# Fermi contact coupling of a nucleus in a silicon quantum dot

An electron spin and a nuclear spin couple through the electron density at the nucleus. For an orbital $\psi$ and a nucleus at $\mathbf R$ the scalar part of this coupling is

$$
H=a\,\mathbf I\cdot\mathbf S,\qquad
a=\frac{2\mu_0}{3}\,g_0\mu_B\,g_n\mu_N\,|\psi(\mathbf R)|^2 .
$$

The derivation below obtains the factor $2/3$ from magnetostatics, the sign from the two magnetic moments, and $|\psi(\mathbf R)|^2$ from the envelope and Bloch functions of the dot.

## 1. Conventions and premises

SI units are used. The operators $\mathbf I$ and $\mathbf S$ are dimensionless, so $S_z$ has eigenvalues $\pm 1/2$, and $a$ is an energy. The electron charge is $-e$ with $e>0$. The moments are

$$
\boldsymbol\mu_e=-g_0\mu_B\mathbf S,\qquad \mathbf m=g_n\mu_N\mathbf I ,
$$

with $g_0>0$. The sign of $g_n$ states whether the nuclear moment is parallel or antiparallel to the nuclear spin.

The premises are these:

1. The electron obeys the nonrelativistic Pauli equation in the full crystal potential, without spin-orbit coupling.
2. Its orbital $\psi$ is bound, normalised, nondegenerate apart from spin, and real up to a constant phase. An applied magnetic field enters through the Zeeman energies of the spins alone.
3. The coupling to the nucleus is treated to first order.
4. The nuclear magnetisation is $\mathbf M(\mathbf r)=\mathbf m\,w(r)$, where $\mathbf r$ is measured from the centre of the nucleus. The profile $w\ge 0$ is spherically symmetric, vanishes beyond a radius $b$, and has unit integral. At the end $b\to0$.
5. The density $\rho(\mathbf r)=|\psi(\mathbf R+\mathbf r)|^2$ satisfies $|\rho(\mathbf r)-\rho(0)|\le Cr$ near the nucleus, with a constant $C$. A cusp at the nucleus is therefore allowed.

The finite radius $b$ keeps every integral regular. The point nucleus then follows as a limit, and no product of singular functions has to be interpreted.

## 2. Vector potential of the nucleus

A magnetisation $\mathbf M$ produces the vector potential

$$
\mathbf A(\mathbf r)=\frac{\mu_0}{4\pi}\,\nabla\times\int\frac{\mathbf M(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
$$

With $\mathbf M=\mathbf m\,w$ the constant vector $\mathbf m$ leaves the integral:

$$
\mathbf A=\frac{\mu_0}{4\pi}\,\nabla U\times\mathbf m,\qquad
U(r)=\int\frac{w(r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
$$

The function $U$ has the form of the potential of a spherical charge distribution. By Gauss's law, its gradient at distance $r$ depends on the part of the distribution inside $r$:

$$
\nabla U=-\frac{q(r)}{r^3}\,\mathbf r,\qquad
q(r)=\int_0^r4\pi s^2w(s)\,ds .
$$

Since $-\mathbf r\times\mathbf m=\mathbf m\times\mathbf r$, the vector potential becomes

$$
\mathbf A=f(r)\,\mathbf m\times\mathbf r,\qquad
f(r)=\frac{\mu_0}{4\pi}\frac{q(r)}{r^3}.
$$

Outside the nucleus $q=1$, and $\mathbf A$ is the vector potential of a point dipole. Inside, $q$ falls towards zero at the centre and removes the singularity.

## 3. Magnetic field, split into two parts

The field is the curl of $\mathbf A$. The product rule gives

$$
\mathbf B=f\,\nabla\times(\mathbf m\times\mathbf r)+\nabla f\times(\mathbf m\times\mathbf r).
$$

The first curl equals $2\mathbf m$. In the second term $\nabla f=(f'/r)\,\mathbf r$, and the double cross product is $\mathbf r\times(\mathbf m\times\mathbf r)=r^2\mathbf m-\mathbf r(\mathbf r\cdot\mathbf m)$. Hence

$$
\mathbf B=(2f+rf')\,\mathbf m-\frac{f'}{r}\,\mathbf r(\mathbf r\cdot\mathbf m).
$$

This is a linear map from $\mathbf m$ to $\mathbf B$, written $B_i=\sum_jK_{ij}m_j$ with

$$
K_{ij}=(2f+rf')\,\delta_{ij}-\frac{f'}{r}\,x_ix_j .
$$

Any such matrix splits into one third of its trace times the unit matrix, plus a traceless remainder. The trace is

$$
\sum_iK_{ii}=3(2f+rf')-rf'=2(3f+rf').
$$

The bracket simplifies because it is a derivative:

$$
3f+rf'=\frac1{r^2}\frac{d}{dr}\left(r^3f\right)
=\frac{\mu_0}{4\pi r^2}\,q'(r)=\mu_0w(r),
$$

where $q'(r)=4\pi r^2w(r)$ was used. The split is therefore

$$
K_{ij}=\frac{2\mu_0}{3}\,w(r)\,\delta_{ij}+D_{ij},\qquad
D_{ij}=-\frac{f'}{r}\left(x_ix_j-\frac{r^2}{3}\delta_{ij}\right).
$$

The first part is the origin of the contact coupling. It is nonzero only where the nucleus itself is magnetised. The factor $2/3$ holds at each point and for every profile $w$ admitted by premise 4.

Outside the nucleus $f'=-3\mu_0/(4\pi r^4)$, so the second part becomes

$$
D_{ij}=\frac{\mu_0}{4\pi}\,\frac{3x_ix_j-r^2\delta_{ij}}{r^5}.
$$

This is the field of a point dipole at a distance.

A uniformly magnetised ball of radius $b$ gives a direct check. Inside it $w=3/(4\pi b^3)$ and $q=r^3/b^3$, so $f=\mu_0/(4\pi b^3)$ is constant. Then $f'=0$ and $\mathbf B=2f\mathbf m=\mu_0\mathbf m/(2\pi b^3)$. This equals $\tfrac23\mu_0\mathbf M$, as the general split requires.

## 4. Coupling Hamiltonian and the orbital term

The Pauli Hamiltonian of the electron in the nuclear field is

$$
H_P=\frac{(\mathbf p+e\mathbf A)^2}{2m_e}+V(\mathbf r)+g_0\mu_B\,\mathbf S\cdot\mathbf B .
$$

The last term is $-\boldsymbol\mu_e\cdot\mathbf B$, and its positive sign comes from the negative electron moment. To first order in the nuclear moment the coupling is

$$
H_1=\frac{e}{2m_e}(\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p)+g_0\mu_B\,\mathbf S\cdot\mathbf B .
$$

First-order perturbation theory takes the matrix of $H_1$ among the spin states that share the orbital $\psi$. A constant phase of $\psi$ cancels, so $\psi$ may be taken as real. The orbital term then gives

$$
\langle\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p\rangle
=-i\hbar\int\left(\psi^2\,\nabla\cdot\mathbf A+2\psi\,\mathbf A\cdot\nabla\psi\right)d^3r
=-i\hbar\int\nabla\cdot(\psi^2\mathbf A)\,d^3r=0 .
$$

The last integral is a surface term at infinity, where the bound orbital vanishes. A real orbital carries no current for the nuclear moment to act on.

The spin term remains. With $m_j=g_n\mu_NI_j$ it gives

$$
H=g_0\mu_B\,g_n\mu_N\sum_{ij}S_i\left[\int\rho(\mathbf r)K_{ij}(\mathbf r)\,d^3r\right]I_j .
$$

## 5. Limit of a point nucleus

Insert the scalar part of $K_{ij}$. Its integral is

$$
\frac{2\mu_0}{3}\,\delta_{ij}\int\rho(\mathbf r)\,w(r)\,d^3r .
$$

Because $w$ is nonnegative, has unit integral and vanishes beyond $b$, premise 5 bounds the deviation from the central density:

$$
\left|\int\rho\,w\,d^3r-\rho(0)\right|
\le\int|\rho(\mathbf r)-\rho(0)|\,w\,d^3r\le Cb .
$$

The bound tends to zero with $b$. The scalar part becomes $\tfrac23\mu_0|\psi(\mathbf R)|^2\delta_{ij}$, and the profile of the nucleus drops out.

The Hamiltonian now reads

$$
H=a\,\mathbf I\cdot\mathbf S+\sum_{ij}S_iT_{ij}I_j,\qquad
a=\frac{2\mu_0}{3}\,g_0\mu_B\,g_n\mu_N\,|\psi(\mathbf R)|^2 ,
$$

where

$$
T_{ij}=g_0\mu_Bg_n\mu_N\int\rho\,D_{ij}\,d^3r
$$

is traceless because $D_{ij}$ is.

For an s-like density, which depends on the distance $r$ alone, the angular integral can be done first. The average of $x_ix_j$ over directions is $r^2\delta_{ij}/3$. The average of $D_{ij}$ is therefore zero at every $r$, so $T_{ij}=0$ and

$$
H=a\,\mathbf I\cdot\mathbf S .
$$

For a density of lower symmetry, $T_{ij}$ can be nonzero. The value of $a$ is unaffected, since it is one third of the trace of the full coupling matrix. The dot model below keeps the scalar part and sets $T_{ij}=0$ as a premise.

## 6. Density at a nucleus in a Si/SiGe dot

The formula contains the full wave function at the nucleus. An effective-mass calculation supplies a smooth envelope, so the Bloch function has to be restored before the density is inserted.

Take a dot state built from two opposite conduction-band valleys along the growth axis $z$. Let

$$
\varphi_+(\mathbf r)=e^{ik_0z}u(\mathbf r),\qquad \varphi_-=\varphi_+^* ,
$$

where $u$ has the period of the lattice and the average of $|u|^2$ over a unit cell is one. The model state is an equal superposition with a real envelope $F$ and a valley phase $\phi$:

$$
\psi(\mathbf r)=\frac{F(\mathbf r)}{\sqrt2}\left[\varphi_+(\mathbf r)+e^{i\phi}\varphi_-(\mathbf r)\right],\qquad
\int F^2\,d^3r=1 .
$$

Extracting $e^{i\phi/2}$ leaves a sum of two complex conjugates, so $\psi$ is real up to a constant phase, as premise 2 demands.

For the normalisation, $F$ is taken as constant within each unit cell. Each of the functions $F\varphi_+$ and $F\varphi_-$ then has unit norm, because $|u|^2$ averages to one. The overlap of the two functions contains the oscillating factor $e^{\pm2ik_0z}$, and its integral over the dot is set to zero. Under these two premises $\psi$ is normalised.

At the nucleus write $\varphi_+(\mathbf R)=\sqrt\eta\,e^{i\chi}$. The number $\eta=|u(\mathbf R)|^2$ is the Bloch enhancement: the density of one valley state at the nucleus, divided by its cell average. The square of the superposition is

$$
|\psi(\mathbf R)|^2=\frac{F^2(\mathbf R)\,\eta}{2}\left|e^{i\chi}+e^{i\phi-i\chi}\right|^2
=\eta\,(1+\cos\theta)\,F^2(\mathbf R),\qquad \theta=2\chi-\phi .
$$

The valley factor $1+\cos\theta$ lies between 0 and 2. Two nuclei at places of equal envelope density and equal $\eta$ can therefore have different couplings. A uniform average over $\theta$ gives the factor 1.

For the envelope, use a Gaussian in the plane and the ground state of a hard-wall well of width $d$:

$$
F(x,y,z)=F(0)\,e^{-(x^2+y^2)/(2\ell^2)}\cos\frac{\pi z}{d},\qquad |z|\le\frac d2 .
$$

The in-plane integral of $F^2/F^2(0)$ is $\pi\ell^2$, and the integral across the well is $d/2$. Normalisation gives

$$
F^2(0)=\frac{2}{\pi\ell^2d}.
$$

For a nucleus at the centre, the coupling is thus

$$
a=\frac{4\mu_0}{3\pi}\,\frac{g_0\mu_B\,g_n\mu_N\,\eta\,(1+\cos\theta)}{\ell^2d}.
$$

At fixed $\eta$ and $\theta$, doubling $\ell$ divides $a$ by four, and doubling $d$ divides it by two.

## 7. What the coupling does to the spins

Take nuclear spin $I=1/2$. With $\mathbf J=\mathbf I+\mathbf S$,

$$
\mathbf I\cdot\mathbf S=\frac12\left[J(J+1)-\frac32\right].
$$

Without an applied field the three states with $J=1$ have energy $a/4$, and the state with $J=0$ has energy $-3a/4$. Their separation is $|a|$. For $a<0$ the triplet lies lower.

With a field along $z$, the spin Hamiltonian is

$$
H_s=E_eS_z+E_nI_z+a\,\mathbf I\cdot\mathbf S .
$$

Denote the electron orientation by a single arrow and the nuclear orientation by a double arrow. The states $\uparrow\Uparrow$ and $\downarrow\Downarrow$ are eigenstates with energies $\pm(E_e+E_n)/2+a/4$, whose sum is $a/2$. The other two product states mix with each other. Their two eigenvalues sum to the trace of their block, $-a/2$.

Now compare the electron transition energy for the two nuclear orientations, with the mixed levels labelled by the product states from which they continue:

$$
\left[E_{\uparrow\Uparrow}-E_{\downarrow\Uparrow}\right]-\left[E_{\uparrow\Downarrow}-E_{\downarrow\Downarrow}\right]
=\frac a2-\left(-\frac a2\right)=a .
$$

Reversing the nuclear spin thus shifts the electron transition frequency by $|a|/h$.

To obtain the dephasing caused by this one nucleus, keep the part $aI_zS_z$ and drop the part that exchanges the two spins. The electron then precesses at angular frequency $(E_e+am_I)/\hbar$ with $m_I=\pm1/2$. If both orientations are equally probable, the averaged phase factor is

$$
\frac12\left(e^{-iat/2\hbar}+e^{iat/2\hbar}\right)e^{-iE_et/\hbar}
=\cos\left(\frac{at}{2\hbar}\right)e^{-iE_et/\hbar}.
$$

The cosine first vanishes when $|a|t/(2\hbar)=\pi/2$, which gives

$$
t_0=\frac{h}{2|a|}.
$$

## 8. Numerical illustration: one nucleus at the dot centre

The model places a single $^{29}$Si nucleus at the maximum of the envelope. All parameters in the table are assumed, as is the nuclear spin $I=1/2$. The results belong to this model dot.

| Assumed parameter | Value |
|---|---|
| Electron factor $g_0$ | 2 |
| Nuclear factor $g_n$ | −1.1 |
| Bloch enhancement $\eta$ | 180 |
| Valley interference $\cos\theta$ | 0.5 |
| In-plane length $\ell$ | 20 nm |
| Well width $d$ | 8 nm |

**Envelope density.** From $F^2(0)=2/(\pi\ell^2d)$, the density at the centre is 1.99 × 10⁻⁴ nm$^{-3}$.

**Density at the nucleus.** The valley factor is 1.50. Multiplication by this factor and by $\eta$ gives $|\psi(\mathbf R)|^2$ = 0.0537 nm$^{-3}$.

**Coupling energy.** Inserting this density into the contact formula gives

$a$ = −2.89 × 10⁻¹¹ eV, or $a/h$ = −7.00 kHz.

The negative sign follows from the assumed negative $g_n$. Without an applied field, the triplet therefore lies below the singlet.

The in-plane length $\ell$ is varied in the figure, which shows $|a|/h$ for well widths $d$ of 4, 8 and 16 nm, with $g_0$ = 2, $g_n$ = −1.1, $\eta$ = 180 and $\cos\theta$ = 0.5 held fixed. On the logarithmic axes the curves are parallel straight lines: doubling $\ell$ divides the coupling by four, and doubling $d$ divides it by two.

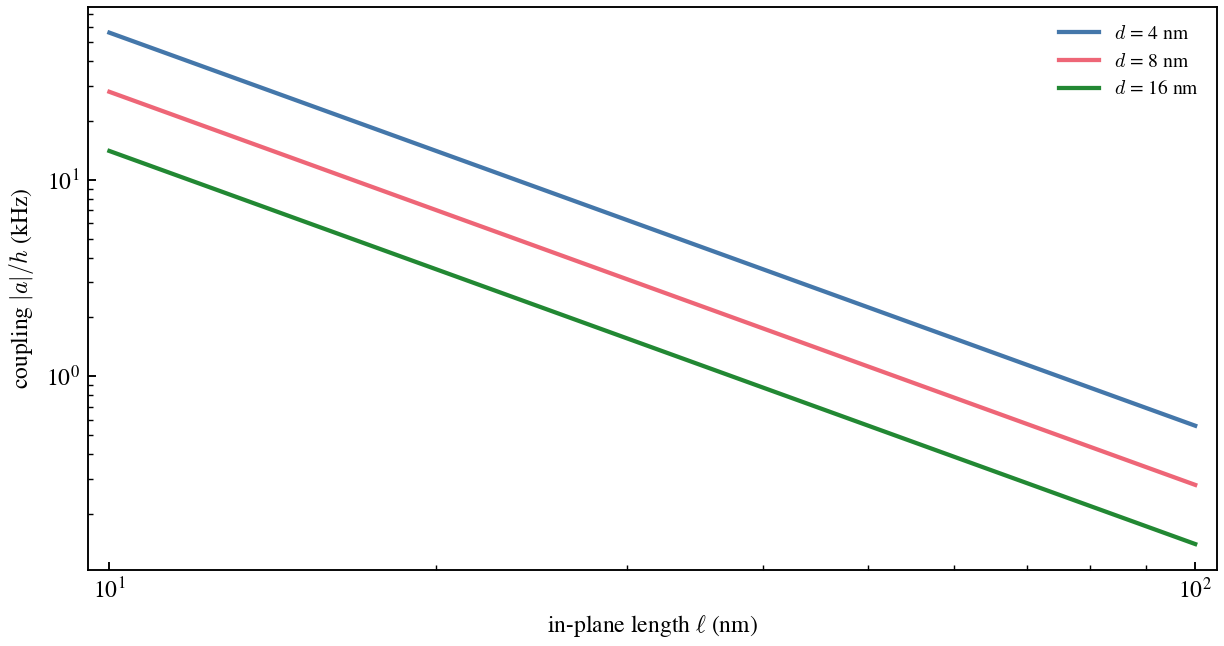

**Frequency shift and dephasing.** Reversing this nuclear spin shifts the electron transition frequency by 7.00 kHz. With both nuclear orientations equally probable, and with the spin-exchange part dropped, the averaged electron coherence first vanishes after $t_0$ = 71.4 µs.